# Three-point exponential extrapolation, Aitken's transform and the [1/1] Padé approximant

## Statement

**Conventions.** $E_1,E_2,E_3$ are real energies of one molecule, computed with one method in basis sets of consecutive cardinal numbers $X=m,\,m+1,\,m+2$. The increments and their ratio are
$$d_1=E_2-E_1,\qquad d_2=E_3-E_2,\qquad r=\frac{d_2}{d_1}\quad(d_1\neq 0).$$
The fit function is $E_X=E_\infty+B\,e^{-cX}$ with $B\neq0$ and $c>0$.

**Result.** The fit function passes through the three energies if and only if $0<r<1$. In that case
$$e^{-c}=\frac{E_3-E_2}{E_2-E_1},\qquad E_\infty=E_3-\frac{(E_3-E_2)^2}{E_3-2E_2+E_1}.$$
This $E_\infty$ is the Aitken $\Delta^2$ transform of the three energies. It is also the value at $z=1$ of the [1/1] Padé approximant of the increment series $E_1+d_1z+d_2z^2$.

Problems 1 to 4 prove the result. Problems 5 and 6 derive how it responds to errors in the energies and to a different decay law. Problem 7 applies it to CASSCF energies of BH.

## Problem 1: Existence and uniqueness of the fit

For which triples $E_1,E_2,E_3$ do parameters $E_\infty$, $B\neq0$ and $c>0$ exist, and what are they?

### Solution

**Answer.** They exist if and only if $d_1\neq0$ and $0<r<1$. They are then unique:
$$c=-\ln r,\qquad B=-\frac{d_1\,r^{-m}}{1-r},\qquad E_\infty=E_1+\frac{d_1}{1-r}.$$

**Proof.** Suppose that the fit function passes through the three energies. Subtraction removes $E_\infty$:
$$d_1=B e^{-cm}(e^{-c}-1),\qquad d_2=B e^{-c(m+1)}(e^{-c}-1)=e^{-c}d_1 .$$
Since $B\neq0$ and $c>0$, the first equation gives $d_1\neq0$. The second gives $r=e^{-c}$, which lies between 0 and 1. Hence $c=-\ln r$. The first equation then fixes $B$, and $E_\infty=E_1-Br^m$ fixes the limit.

Conversely, let $0<r<1$ and define the parameters as in the answer. Then $Br^m=-d_1/(1-r)$, and the function takes these values:

- At $X=m$ it is $E_\infty+Br^m=E_1$.
- At $X=m+1$ it is $E_1-Br^m(1-r)=E_1+d_1=E_2$.
- At $X=m+2$ it is $E_2-Br^{m+1}(1-r)=E_2+r d_1=E_3$.

All three energies are reproduced. For energies that fall with $X$, $d_1<0$ and therefore $B>0$, so the limit is approached from above.

## Problem 2: The limit in closed form

Express $E_\infty$ through the three energies, and compare the remainder $E_\infty-E_3$ with the last increment $d_2$.

### Solution

**Answer.** Three forms are equal:
$$E_\infty=E_1-\frac{d_1^2}{d_2-d_1}=E_3-\frac{d_2^2}{d_2-d_1}=\frac{E_1E_3-E_2^2}{E_3-2E_2+E_1}.$$
The remainder is
$$E_\infty-E_3=\frac{r}{1-r}\,d_2 ,$$
and it is smaller in magnitude than the last increment if and only if $r<1/2$.

**Proof.** Insert $r=d_2/d_1$ into the limit of Problem 1:
$$E_\infty=E_1+\frac{d_1}{1-d_2/d_1}=E_1+\frac{d_1^2}{d_1-d_2}.$$
This is the first form. With $E_1=E_3-d_1-d_2$ it becomes
$$E_\infty=E_3+\frac{d_1^2-(d_1+d_2)(d_1-d_2)}{d_1-d_2}=E_3+\frac{d_2^2}{d_1-d_2},$$
which is the second form. The denominator is $d_2-d_1=E_3-2E_2+E_1$. Putting the first form over this denominator gives the numerator
$$E_1(E_3-2E_2+E_1)-(E_2-E_1)^2=E_1E_3-E_2^2 ,$$
which is the third form.

For the remainder, divide numerator and denominator of $d_2^2/(d_1-d_2)$ by $d_1$. The same value follows from the increments beyond $E_3$, which the fit function continues as a geometric series:
$$\sum_{k=1}^{\infty}d_2r^k=\frac{r}{1-r}\,d_2 .$$
The factor $r/(1-r)$ is below 1 exactly when $r<1-r$.

## Problem 3: The Aitken transform

For a sequence $S_m$ let $\Delta S_m=S_{m+1}-S_m$ and $\Delta^2S_m=S_{m+2}-2S_{m+1}+S_m$. Where $\Delta^2S_m\neq0$, the Aitken transform is
$$A_m=S_m-\frac{(\Delta S_m)^2}{\Delta^2S_m}.$$
(a) Show that the three-point limit is $A_m$ for $S_X=E_X$.
(b) Find the error of $A_m$ when $E_X=E_\infty+Bq^X+Dv^X$ with $0<v<q<1$ and $B,D>0$.

### Solution

**Answer.** (a) $A_m$ is the first form of Problem 2. (b) The error is
$$A_m-E_\infty=\frac{BD\,(qv)^m(q-v)^2}{Bq^m(1-q)^2+Dv^m(1-v)^2},$$
and for $m\to\infty$ it approaches $Dv^m\left(\frac{q-v}{1-q}\right)^2$ in ratio. The slower exponential has been removed from the leading error.

**Proof.** (a) With $S_m=E_1$, $S_{m+1}=E_2$ and $S_{m+2}=E_3$ one has $\Delta S_m=d_1$ and $\Delta^2S_m=d_2-d_1$.

(b) Adding a constant to all energies leaves the differences unchanged and adds the same constant to $A_m$. It is therefore enough to transform $e_X=Bq^X+Dv^X$. The third form of Problem 2 gives
$$A_m-E_\infty=\frac{e_me_{m+2}-e_{m+1}^2}{e_{m+2}-2e_{m+1}+e_m}.$$
In the numerator the terms in $B^2$ and $D^2$ cancel. The mixed terms are
$$BD\left(q^mv^{m+2}+q^{m+2}v^m-2q^{m+1}v^{m+1}\right)=BD(qv)^m(q-v)^2 .$$
In the denominator each exponential contributes its own second difference, $Bq^m(1-q)^2$ and $Dv^m(1-v)^2$. This proves the formula.

Division of numerator and denominator by $Bq^m$ leaves $(1-q)^2$ plus a term proportional to $(v/q)^m$, which tends to zero. The stated limiting form follows. The error of $E_{m+2}$ itself behaves as $Bq^{m+2}$, so the ratio of the transformed error to this error tends to zero as $(v/q)^m$.

## Problem 4: The Padé approximant

Attach powers of a variable $z$ to the increments, $f(z)=E_1+d_1z+d_2z^2$, so that $f(1)=E_3$. The [1/1] Padé approximant is the function $P(z)=(a_0+a_1z)/(1+bz)$ whose Taylor series about $z=0$ agrees with $f$ through $z^2$. Find $P(z)$, its value at $z=1$ and its pole, for $0<r<1$.

### Solution

**Answer.**
$$P(z)=\frac{E_1+(d_1-rE_1)z}{1-rz}=E_1+\frac{d_1z}{1-rz},\qquad P(1)=E_\infty .$$
The pole lies at $z=1/r=e^{c}>1$.

**Proof.** Multiply the matching condition by the denominator:
$$(1+bz)(E_1+d_1z+d_2z^2)=a_0+a_1z+O(z^3).$$
Comparison of powers gives three equations:

- $z^0$: $a_0=E_1$
- $z^1$: $a_1=d_1+bE_1$
- $z^2$: $0=d_2+bd_1$

The last one gives $b=-r$, and the other two give the numerator. Separating $E_1$ produces the second expression for $P(z)$. At $z=1$ it is $E_1+d_1/(1-r)$, the limit of Problem 1.

The denominator vanishes at $z=1/r$, where $d_1z=d_1/r\neq0$, so this point is a pole. For $|z|<1/r$ the approximant has the expansion
$$P(z)=E_1+\sum_{k=1}^{\infty}d_1r^{k-1}z^k .$$
Its coefficients are the increments of the fitted exponential. Since $1/r>1$, the point $z=1$ lies inside the circle of convergence. The exponential fit and the Padé approximant thus continue the increments by the same geometric series.

## Problem 5: Propagation of errors in the energies

Let $0<r<1$, and let each of the three energies carry an error of magnitude at most $\delta$. Bound the error of $E_\infty$ to first order in $\delta$.

### Solution

**Answer.**
$$|\delta E_\infty|\le\left(\frac{1+r}{1-r}\right)^2\delta .$$
The bound is reached when the errors of $E_1,E_2,E_3$ have magnitude $\delta$ and signs $+,-,+$.

**Proof.** Differentiate $E_\infty=E_1+d_1^2/(d_1-d_2)$, where $d_1=E_2-E_1$ and $d_2=E_3-E_2$. For $E_1$,
$$\frac{\partial E_\infty}{\partial E_1}=1+\frac{-2d_1(d_1-d_2)+d_1^2}{(d_1-d_2)^2}=\frac{d_2^2}{(d_1-d_2)^2}=\frac{r^2}{(1-r)^2}.$$
For $E_2$ the difference $d_1-d_2$ has derivative 2, and for $E_3$ it has derivative $-1$. Hence
$$\frac{\partial E_\infty}{\partial E_2}=\frac{2d_1(d_1-d_2)-2d_1^2}{(d_1-d_2)^2}=-\frac{2r}{(1-r)^2},\qquad
\frac{\partial E_\infty}{\partial E_3}=\frac{d_1^2}{(d_1-d_2)^2}=\frac{1}{(1-r)^2}.$$
The three derivatives add up to 1, as a common shift of the energies requires. Their magnitudes add up to $(1+2r+r^2)/(1-r)^2$, which is the factor in the bound. The alternating signs of the derivatives give the sign pattern that reaches it. The factor grows without limit as $r\to1$.

## Problem 6: Exponential fit to a power law

Suppose that the energies follow $E_X=E_\infty^{\rm pow}+A X^{-p}$ with $A>0$ and $p>0$. What fraction $\rho$ of the error of $E_3$ remains after the three-point exponential extrapolation?

### Solution

**Answer.** With $h=1/(m+1)$ and $m\geq 1$,
$$\rho=\frac{(1-h^2)^{-p}-1}{(1+h)^{-p}\left[(1-h)^{-p}+(1+h)^{-p}-2\right]},\qquad 0<\rho<1,\qquad \lim_{m\to\infty}\rho=\frac{1}{p+1}.$$
The extrapolated energy lies between $E_3$ and the power-law limit. For $p=3$ and $X=2,3,4$ the fraction is 0.559, and for $p=3$ and $m\to\infty$ it is $1/4$.

**Proof.** Put $e_X=AX^{-p}$. As in Problem 3, the error after extrapolation is $(e_me_{m+2}-e_{m+1}^2)/(e_{m+2}-2e_{m+1}+e_m)$. The neighbours of the middle term are
$$e_m=e_{m+1}(1-h)^{-p},\qquad e_{m+2}=e_{m+1}(1+h)^{-p}.$$
Inserting them and dividing by $e_{m+2}$ gives $\rho$.

The numerator is positive because $(1-h^2)^{-p}>1$. The bracket is positive because $X^{-p}$ is strictly convex. Hence $\rho>0$. The second form of Problem 2 subtracts the positive quantity $d_2^2/(d_2-d_1)$ from $E_3$, so $\rho<1$.

For small $h$ the binomial series gives
$$(1-h^2)^{-p}-1=ph^2+O(h^4),\qquad (1-h)^{-p}+(1+h)^{-p}-2=p(p+1)h^2+O(h^4),$$
while $(1+h)^{-p}\to1$. The quotient tends to $1/(p+1)$.

## Problem 7: CASSCF energy of BH

BH has six electrons. Take a CASSCF wave function with one doubly occupied inactive orbital and four electrons in five active orbitals. The electronic state, the internuclear distance and the active space are the same in each basis set. The following total energies are assumed model data, in units of the hartree $E_{\rm h}$:

| $X$ | $E_X/E_{\rm h}$ |
|---|---|
| 2 | −25.181 |
| 3 | −25.191 |
| 4 | −25.194 |

(a) Determine the exponential fit and its limit.
(b) Bound the error of the limit for an assumed uncertainty of 0.01 meV in each energy.
(c) Fit $E_\infty^{\rm pow}+AX^{-p}$ to the same data, and find the energy at $X=5$ that each form predicts.

### Solution

**Answer.** The exponential limit of the model data is -25.19529 $E_{\rm h}$, which is 35.0 meV below the energy at $X=4$. The power law through the same three points has its limit at -25.19697 $E_{\rm h}$.

**Proof.** (a) The increments are $d_1=$ −0.010 $E_{\rm h}$ and $d_2=$ −0.0030 $E_{\rm h}$. Their ratio is $r=$ 0.300, which satisfies the condition of Problem 1. The parameters, with $m=2$, are

- $c=-\ln r=$ 1.20
- $B=-d_1r^{-2}/(1-r)=$ 0.159 $E_{\rm h}$
- $E_\infty=E_3-d_2^2/(d_2-d_1)=$ -25.19529 $E_{\rm h}$

Since $r<1/2$, the remainder is smaller in magnitude than the last increment, as Problem 2 requires. The Padé approximant has its pole at $z=1/r=$ 3.33, beyond the point $z=1$ at which it is evaluated.

(b) The factor of Problem 5 is 3.45. The first-order bound on the error of the limit is therefore 0.0345 meV. This bound covers errors of the three energies and takes the exponential form as given.

(c) The ratio of increments fixes the exponent through
$$\frac{3^{-p}-4^{-p}}{2^{-p}-3^{-p}}=r .$$
A root is $p=$ 2.43. The first increment then gives $A=d_1/(3^{-p}-2^{-p})=$ 0.0859 $E_{\rm h}$, and $E_\infty^{\rm pow}=E_3-A\,4^{-p}=$ -25.19697 $E_{\rm h}$. This limit lies 45.8 meV below the exponential one. Seen from the power law, the exponential extrapolation leaves the fraction $\rho=$ 0.567 of the error at $X=4$, in agreement with Problem 6.

Both functions reproduce the three energies, so these data cannot decide between them. The predictions for $X=5$ differ:

- The exponential gives $E_3+r\,d_2=$ -25.19490 $E_{\rm h}$.
- The power law gives $E_\infty^{\rm pow}+A\,5^{-p}=$ -25.19524 $E_{\rm h}$.

A fourth energy at $X=5$ therefore tests the premise on which the extrapolated limit rests.

The energy $E_X$ is plotted against the cardinal number $X$ for the exponential with $c=$ 1.20 and the power law with $p=$ 2.43, both fitted to the model data at $X=2,3,4$; horizontal lines mark their limits. The curves meet at the three data points and separate beyond $X=4$: the exponential soon levels off, while the power law keeps falling slowly towards its lower limit.

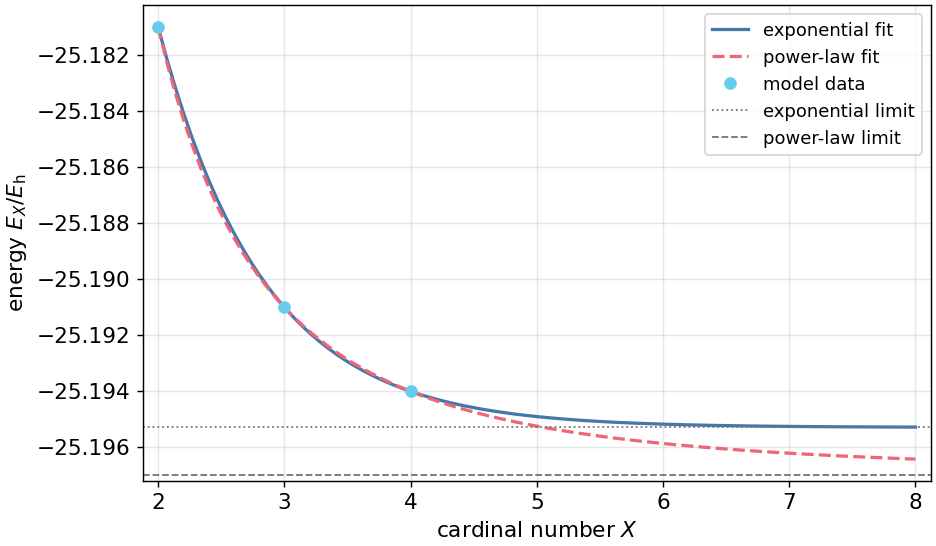

